Dear colleague,

The spin diffusion length of a ferromagnet is set by the spin band that conducts less, and it can stay finite as that band empties. For your work on Co₂MnSi I derive this, with its corrections and crossovers, for a model half-metal that retains a few minority states. All material parameters below are assumed, so the numbers belong to the model and are not properties of the compound.

1. The length

Take a uniform, collinear magnet with degenerate electrons of charge −e, in linear response and locally neutral, with transport along x. The majority band ↑ and the minority band ↓ have densities of states Nᵢ (per energy and volume), diffusion constants Dᵢ and conductivities σᵢ = e²Kᵢ, where Kᵢ = NᵢDᵢ. Motion is diffusive: times are long compared with the momentum relaxation time τₚ, and lengths are long compared with the mean free paths Λᵢ = √(3Dᵢτₚ).

With excess densities δnᵢ and electric potential φ, the electrochemical potentials are μᵢ = δnᵢ/Nᵢ − eφ and the particle fluxes are Jᵢ = −Kᵢ ∂μᵢ/∂x. The spin accumulation is μₛ = μ↑ − μ↓.

Let τ↑↓ be the time for a flip from ↑ to ↓, and τ↓↑ the time for the reverse. The net flip rate per volume, δn↑/τ↑↓ − δn↓/τ↓↑, must vanish when μₛ = 0. This is detailed balance,

N↑/τ↑↓ = N↓/τ↓↑ ≡ G,   (1)

and it makes the net rate Gμₛ.

Define 1/N = 1/N↑ + 1/N↓ and 1/K = 1/K↑ + 1/K↓. Neutrality, δn↑ = −δn↓, gives δn↑ = Nμₛ and makes the total flux J independent of x. Subtracting the two gradients gives J↑ = (K/K↓)J − K ∂μₛ/∂x. The continuity equation ∂δn↑/∂t = −∂J↑/∂x − Gμₛ then becomes

N ∂μₛ/∂t = K ∂²μₛ/∂x² − Gμₛ.   (2)

In the steady state ∂²μₛ/∂x² = μₛ/L², with L² = K/G. By (1),

1/L² = 1/(D↑τ↑↓) + 1/(D↓τ↓↑).   (3)

2. Dimensions and limits

Equation (1) leaves five independent constants: N↑, N↓, D↑, D↓ and τ↑↓. The densities of states contain the dimension of energy and the other three do not, so they enter a length through their ratio. Dimensional analysis therefore makes L equal to ℓ↑ = √(D↑τ↑↓) times a function of

r = N↓/N↑ and d = D↓/D↑.

Equation (3) says more. Since τ↓↑ = rτ↑↓, the two ratios enter through their product q = rd = σ↓/σ↑. With ℓ↓ = √(D↓τ↓↑) = ℓ↑√q,

L = ℓ↓/√(1 + q) = ℓ↑/√(1 + 1/q).   (4)

The binomial series gives

q ≪ 1: L = ℓ↓(1 − q/2 + 3q²/8 − …),
q ≫ 1: L = ℓ↑(1 − 1/(2q) + …).

I call the point where two leading forms meet a crossover. Here it lies at q = 1, where L = ℓ↑/√2. At fixed flip times and D↑, the length thus grows as √D↓ until d reaches about 1/r, and then saturates at ℓ↑. Multiplying both flip times by one factor multiplies L by its square root, without any crossover.

Equation (2) also splits the length as L² = Dτ, with a relaxation time and a diffusion constant

τ = N/G = τ↓↑/(1 + r),
D = K/N = D↓(1 + r)/(1 + rd).

When r and rd are both small, τ ≈ τ↓↑(1 − r) and D ≈ D↓[1 + r(1 − d)]. When both are large, τ ≈ τ↑↓(1 − 1/r) and D ≈ D↑[1 + (1 − 1/d)/r]. The time crosses over at r = 1, whereas the length does so at r = 1/d.

For the model I assume N↑ = 20 eV⁻¹ nm⁻³, r = 0.05, D↑ = 10 cm²/s, D↓ = 2 cm²/s, τ↓↑ = 2 ps and τₚ = 3 fs. Then q = 0.0100, τ↑↓ = 40 ps, ℓ↑ = 200 nm and ℓ↓ = 20 nm, and

L = 19.9 nm, τ = 1.90 ps, D = 2.08 cm²/s.

L falls short of ℓ↓ by 0.496 %, against 0.500 % from the leading correction. The longer mean free path, Λ↑ = 3 nm, is less than a sixth of L.

3. The half-metallic limit

Let N↓ shrink at fixed N↑, D↑ and D↓. By (1) the two flip times cannot both stay constant, so the limit needs a further premise.

For elastic flips, the golden rule makes each rate proportional to the density of final states: 1/τ↑↓ = wN↓ and 1/τ↓↑ = wN↑, where w is proportional to the mean squared spin-flip matrix element. At fixed w, the time τ↓↑ is constant and τ↑↓ diverges as 1/r. Then L rises to the finite value ℓ↓. The long majority lifetime does not give a long L, because each minority electron still has all the majority states to flip into.

At fixed τ↑↓, equation (4) gives instead L ≈ ℓ↑√(rd), which shrinks as √r. This path requires w to grow as 1/r. It also leaves the diffusive range, since L reaches Λ↑ at r = Λ↑²/[d(ℓ↑² − Λ↑²)], which is 0.0011 in the model.

Does the length stay finite as the minority band empties? The plot follows L against r at the model's N↑, D↑ and D↓, along the path of fixed w (τ↓↑ = 2 ps) and that of fixed τ↑↓ = 40 ps, which cross at the model's r = 0.05. Well below the crossover q = 1, at r = 5.0, the first curve levels off at ℓ↓ = 20 nm, while the second falls as √r and reaches Λ↑ = 3 nm, where the diffusive description no longer holds.

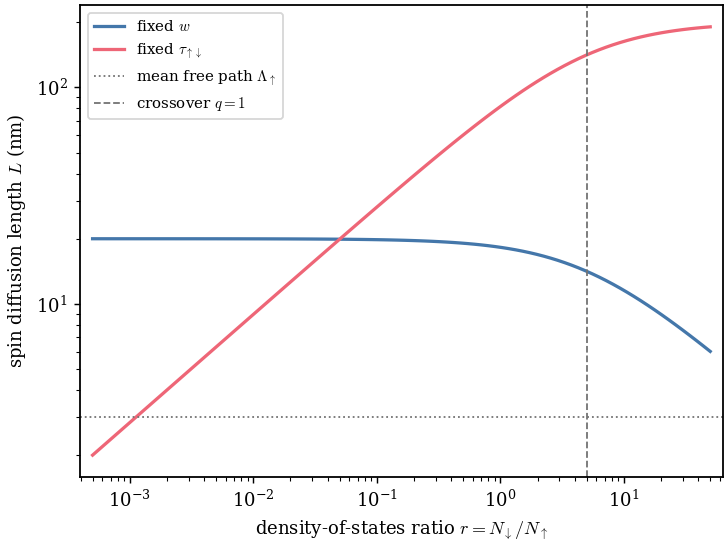

4. Frequency

Insert μₛ ∝ exp(iωt − κx) into (2). This gives κ² = (1 + iΩ)/L² with Ω = ωτ, so the amplitude decays over the length

λ = 1/Re κ = L √[2/(1 + √(1 + Ω²))].

Its limits are

Ω ≪ 1: λ = L(1 − Ω²/8 + …),
Ω ≫ 1: λ = √(2D/ω) (1 − Ω⁻¹/2 + …).

The leading high-frequency form contains no flip time. The crossover is at Ω = 2, a frequency of 1/(πτ) = 167 GHz in the model, where ωτₚ = 0.0032. If you drive the model at 10 GHz, λ is below L by 0.18 %.

5. Thickness

Pass a steady current density j through a film occupying −b/2 < x < b/2. Take contacts that conserve spin and have a spin-independent resistance large enough to impose j↑ = j↓ = j/2 at both faces, with jᵢ = −eJᵢ. Once that resistance is subtracted, the voltage is the change of (μ↑ + μ↓)/(2e) across the film. Define

σ = σ↑ + σ↓,
β = (σ↑ − σ↓)/σ = (1 − q)/(1 + q),
ρ₀ = (1/σ↑ + 1/σ↓)/4 = 1/[σ(1 − β²)].

At the faces ∂μₛ/∂x = (ej/2)(1/σ↑ − 1/σ↓) = −2ejβρ₀, so

μₛ = −2ejβρ₀L sinh(x/L)/cosh(b/2L).

The weighted mean (σ↑μ↑ + σ↓μ↓)/σ has the constant slope ej/σ and exceeds (μ↑ + μ↓)/2 by βμₛ/2. The resistance–area product is therefore

RA = b/σ + P tanh(b/2L), with P = 2β²ρ₀L.   (5)

Expanding the hyperbolic tangent gives

b ≪ L: RA = ρ₀b[1 − β²b²/(12L²) + …],
b ≫ L: RA = b/σ + P[1 − 2 exp(−b/L) + …].

The two straight lines ρ₀b and b/σ + P meet at b = 2L. The bulk term b/σ overtakes P at a second scale, b₂ = σP = L(1 − q)²/(2q). For small q these scales separate, and RA has a plateau near P between them. In the model ρ₀ = 7.88 Ω μm and 1/σ = 0.309 Ω μm, and the plateau P = 0.301 Ω μm² lies between 2L = 39.8 nm and b₂ = 975 nm.

Substituting (4) into P gives

P = (ℓ↓/2σ↓)(1 − q)²/(1 + q)^(3/2) = (ℓ↓/2σ↓)(1 − 7q/2 + …).

As the minority band empties, P grows as 1/r at fixed w and as 1/√r at fixed τ↑↓. Following both paths from the model's parameters gives these values.

At fixed w:
r = 0.25: L = 19.5 nm, P = 0.0524 Ω μm²
r = 0.05: L = 19.9 nm, P = 0.301 Ω μm²
r = 0.01: L = 20.0 nm, P = 1.55 Ω μm²

At fixed τ↑↓:
r = 0.25: L = 43.6 nm, P = 0.117 Ω μm²
r = 0.05: L = 19.9 nm, P = 0.301 Ω μm²
r = 0.01: L = 8.94 nm, P = 0.693 Ω μm²

For films that obey these premises, a thickness series extending from Λ↑ ≪ b ≪ 2L to b ≫ 2L gives you both quantities. The ratio of the thick-film slope to the thin-film slope is 1 − β², and the two lines intersect at 2L. At fixed w and small q, the loss of minority states shows in that ratio and in P, while the intersection stays near 2ℓ↓.